Dear colleague,

The areal mass on your crystal depends on two dimensionless numbers: the fractional frequency shift and the impedance ratio. For your gold film at 5.5 MHz on a 6 MHz crystal, the shift does most of the work, and the impedance ratio supplies a correction of 2.0 %. Below I derive the relation, then its limits and the loads at which they cross.

## The relation and its premises

Take a laterally uniform quartz plate of thickness $t_q$, density $\rho_q$ and effective shear stiffness $\mu_q$. It carries a uniform, perfectly bonded film with $t_f$, $\rho_f$ and $\mu_f$. Both are lossless and linear, both outer faces are free of stress, the electrodes have no mass, and the motion is pure shear varying along the thickness.

Write $z_i=\sqrt{\rho_i\mu_i}$ for the shear impedances and define

$$Z=\frac{z_q}{z_f},\qquad f_q=\frac{1}{2t_q}\sqrt{\frac{\mu_q}{\rho_q}},\qquad N_q=f_qt_q .$$

With this convention a film of high impedance has a small $Z$. The free faces make the displacement a cosine measured from each outer face. Let the phases across plate and film be $\pi f/f_q$ and $\varphi$. Continuity of displacement and stress at the interface gives

$$z_q\tan(\pi f/f_q)+z_f\tan\varphi=0 .$$

Now set $s=(f_q-f)/f_q$ and $\theta=\pi s$. Since $\tan(\pi-\theta)=-\tan\theta$, the condition becomes

$$\tan\varphi=Z\tan\theta .$$

The film phase is $\varphi=2\pi f m/z_f$, where $m=\rho_ft_f$ is the areal mass. Because $z_q=2\rho_qN_q$, we have $z_f=2\rho_qN_q/Z$, and therefore

$$m=\frac{\rho_qN_q}{\pi Zf}\arctan\!\left[Z\tan\frac{\pi(f_q-f)}{f_q}\right],\qquad \frac{f_q}{2}<f<f_q .$$

Below $f_q/2$ the tangent is negative and $\varphi=\pi+\arctan(Z\tan\theta)$. At $f_q/2$ itself, $\varphi=\pi/2$. So $\varphi$ rises continuously from 0 to $\pi$ as $s$ runs from 0 to 1. Since $1-s$ falls meanwhile, $m$ rises steadily, and each mass belongs to one frequency on this branch.

## Dimensional analysis

The resonance condition links seven quantities: $f,t_q,\rho_q,\mu_q,t_f,\rho_f,\mu_f$. Three base dimensions leave four groups, for example $m/(\rho_qt_q)$, $f/f_q$, $Z$ and $\rho_f/\rho_q$. The derivation removes the last one, because the film enters through $m$ and $z_f$ alone. With the plate's own areal mass $m_q=\rho_qt_q=\rho_qN_q/f_q$ as the unit,

$$M\equiv\frac{m}{m_q}=\frac{\varphi}{\pi Z(1-s)}=\frac{s}{1-s}\,A,\qquad A=\frac{\varphi}{Z\theta}.$$

The factor $s/(1-s)$ is the change of oscillation period in units of $1/f_q$. The factor $A$ holds the acoustics.

At fixed $s$, $Z$, $\rho_q$ and $N_q$, the mass scales as $1/f_q$. In the light-load limit derived next, a fixed mass gives a shift $f_q-f\simeq f_q^2m/(\rho_qN_q)$, which is quadratic in the crystal frequency.

## Light and heavy loads

For $s\to0$ at fixed $Z$, expand the tangent and then the arctangent:

$$A=1+\frac{1-Z^2}{3}\theta^2+O(\theta^4),$$

$$M=s+s^2+\left[1+\frac{\pi^2(1-Z^2)}{3}\right]s^3+O(s^4).$$

The leading term is the linear frequency law. The first correction, $s^2$, does not contain $Z$: it comes from the period factor. The film's impedance first appears at order $s^3$.

The period law $M=s/(1-s)$ thus contains the first correction, and its own leading relative error is set by $(1-Z^2)\theta^2/3$. If you accept a relative acoustic correction $\varepsilon$, the leading estimate of the permitted shift is

$$s_\varepsilon=\frac1\pi\sqrt{\frac{3\varepsilon}{|1-Z^2|}} .$$

For $\varepsilon=$ 1 % and your $Z=$ 0.38, this puts the limit at 5.64 MHz. The complete relation gives $A-1=$ 1.01 % there.

At the other end, $f\to0$, put $\delta=\pi(1-s)$. Then $\varphi=\pi-\arctan(Z\tan\delta)$, and

$$M=\frac{f_q}{Zf}-1-\frac{1-Z^2}{3}\delta^2+O(\delta^4).$$

The leading term says $mf=z_f/2$: the film is half a wavelength thick. The $-1$ is the plate's own mass, carried along by the film.

Light and heavy loads therefore follow similar laws, $M\simeq f_q/f-1$ and $M\simeq f_q/(Zf)-1$. At $f=f_q/2$ the complete relation gives $M=1/Z$, which is the arithmetic mean of the two laws at that point. For your film this is 2.63 plate masses.

The fractional frequency shift $s$ is varied at fixed $Z=$ 0.38, and the figure shows $M$ from the complete relation together with the two laws. The complete curve starts along the light-load law, passes midway between the two at $s=1/2$, and then approaches the heavy-load law.

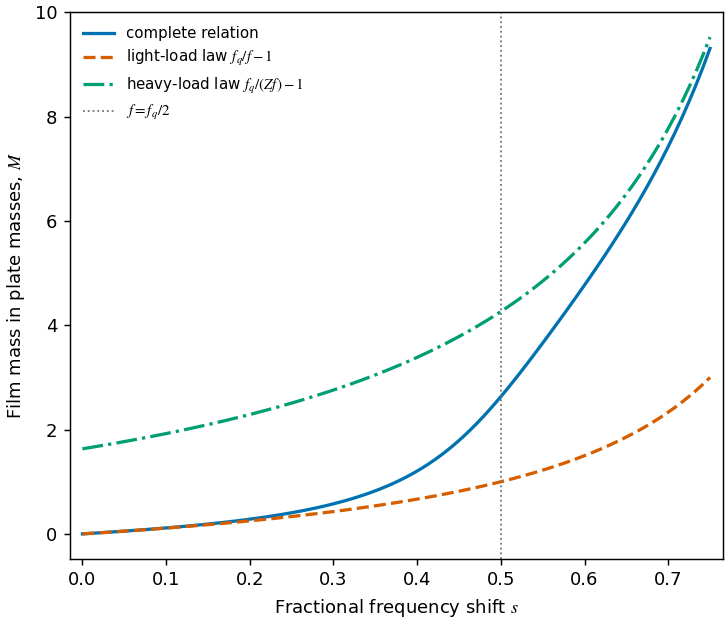

## Small, matched and large impedance ratio

**Small $Z$ (high-impedance film).** At fixed $s<1/2$,

$$M=\frac{\tan\theta}{\pi(1-s)}\left[1-\frac{Z^2\tan^2\theta}{3}+O(Z^4)\right].$$

The leading term has no phase change across the film, so the film moves as a rigid mass. When $1\ll M\ll1/Z$, the tangent must be large, and solving near $s=1/2$ gives

$$s\simeq\frac12-\frac{2}{\pi^2M}.$$

The frequency then lingers just above $f_q/2$. The heavy film holds its side of the quartz nearly still, and the plate vibrates as a quarter-wave resonator.

**Matched film, $Z$ near 1.** At $Z=1$, $\varphi=\theta$ and the period law holds on the whole branch. To first order in $Z-1$,

$$M=\frac{s}{1-s}\left[1-(Z-1)\left(1-\frac{\sin2\theta}{2\theta}\right)\right].$$

**Large $Z$ (low-impedance film).** At fixed $s$ strictly between 0 and 1,

$$M=\frac{1}{2Z(1-s)}\left[1-\frac{2\cot\theta}{\pi Z}+O(Z^{-3})\right].$$

Now $mf\simeq z_f/4$: the film is a quarter-wave resonator, and its own impedance fixes the mass at a given frequency.

## Where the regimes cross

The expansions in $Z$ exchange roles when $Z|\tan\theta|=1$, that is, at $\varphi=\pi/4$ and $\varphi=3\pi/4$. The first crossover lies at

$$s_1=\frac1\pi\arctan\frac1Z,$$

and the second at $1-s_1$. For small $Z$, $s_1\simeq1/2-Z/\pi$, so the two crossovers close in on $f_q/2$. For large $Z$, $s_1\simeq1/(\pi Z)$, so the light-load regime shrinks towards zero shift. Light load thus requires both $\theta\ll1$ and $Z\theta\ll1$.

A second crossover compares the two corrections to the linear law. Their leading terms, $s$ and $|1-Z^2|\pi^2s^2/3$, are equal at

$$s_2\simeq\frac{3}{\pi^2|1-Z^2|}.$$

For $Z<1/2$ the full factors $1/(1-s)$ and $A$ do cross below $s=1/2$: near zero the period factor is larger, while at $s=1/2$ it is 2 and $A=1/Z>2$.

For your film, $s_1=$ 0.384, or 3.69 MHz. The leading estimate of $s_2$ is 0.355, and the full factors cross at 0.352, or 3.89 MHz. Your reading has $s=$ 0.0833, below both crossovers.

## Your reading

The film phase is $\varphi=$ 0.101 rad. The successive approximations compare as follows.

| Relation | $M$ | Deviation from complete relation (%) |
|---|---:|---:|
| Linear law, $s$ | 0.08333 | −10.1 |
| Period law, $s/(1-s)$ | 0.09091 | −1.96 |
| Period law times $1+(1-Z^2)\theta^2/3$ | 0.09269 | −0.042 |
| Rigid film, $\tan\theta/[\pi(1-s)]$ | 0.09304 | 0.34 |
| Complete relation | 0.09273 | 0 |

For a mass in ordinary units I assume a model quartz plate with $\rho_q=$ 2650 kg/m³ and $N_q=$ 1670 m/s. Its areal mass is 738 g/m², and the deposited mass is 68.39 g/m². The linear law would give 61.47 g/m². These three masses belong to the model plate; the values of $M$ do not depend on its assumed parameters.

## Rate and sensitivity to Z

For a deposition rate you need the slope, not the ratio $m/(f_q-f)$. Differentiation gives

$$\frac{dm}{dt}=-\frac{m_q}{f_q}\frac{dM}{ds}\frac{df}{dt},$$

$$\frac{dM}{ds}=\frac{1}{1-s}\left[M+\frac{1}{\cos^2\theta+Z^2\sin^2\theta}\right].$$

The slope starts at 1 and has the light-load form $1+2s+O(s^2)$. At your reading it is 1.26. If you kept the fresh-crystal slope, you would report 79.5 % of the rate given by the complete relation.

The response to an error in $Z$, at fixed frequencies, follows from $\tan\varphi=Z\tan\theta$:

$$\frac{\partial\ln M}{\partial\ln Z}=\frac{\sin2\varphi}{2\varphi}-1=-\frac23\varphi^2+O(\varphi^4).$$

For $0<\varphi<\pi/2$ this lies between $-1$ and 0, so a larger $Z$ gives a smaller mass. It also shows that the period law underestimates the mass for $Z<1$ in this range. At your reading the logarithmic derivative is −0.00685.

Crystal orientation gives a concrete test of this insensitivity. Compiled room-temperature stiffnesses of fcc gold (Blaschke) are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. For shear waves travelling along the film normal, the cubic wave equation gives

$$\mu_{[001]}=C_{44},\qquad \mu_{[111]}=\frac{C_{11}-C_{12}+C_{44}}{3}.$$

The second value is 23.8 GPa. Suppose that your $Z=$ 0.38 belongs to a film with [111] along its normal. At equal density $Z\propto\mu_f^{-1/2}$, so a film with [001] along its normal would have $Z=$ 0.286. At your two frequencies the inferred mass would rise by 0.15 %. In the heavy-load limit, where the leading mass scales as $1/Z$, the same change of orientation would multiply it by 1.33.

For this reading, then, use the complete relation for the mass and its local slope for the rate. Replacing the linear law by the period law removes most of the error, and the impedance ratio accounts for the remainder.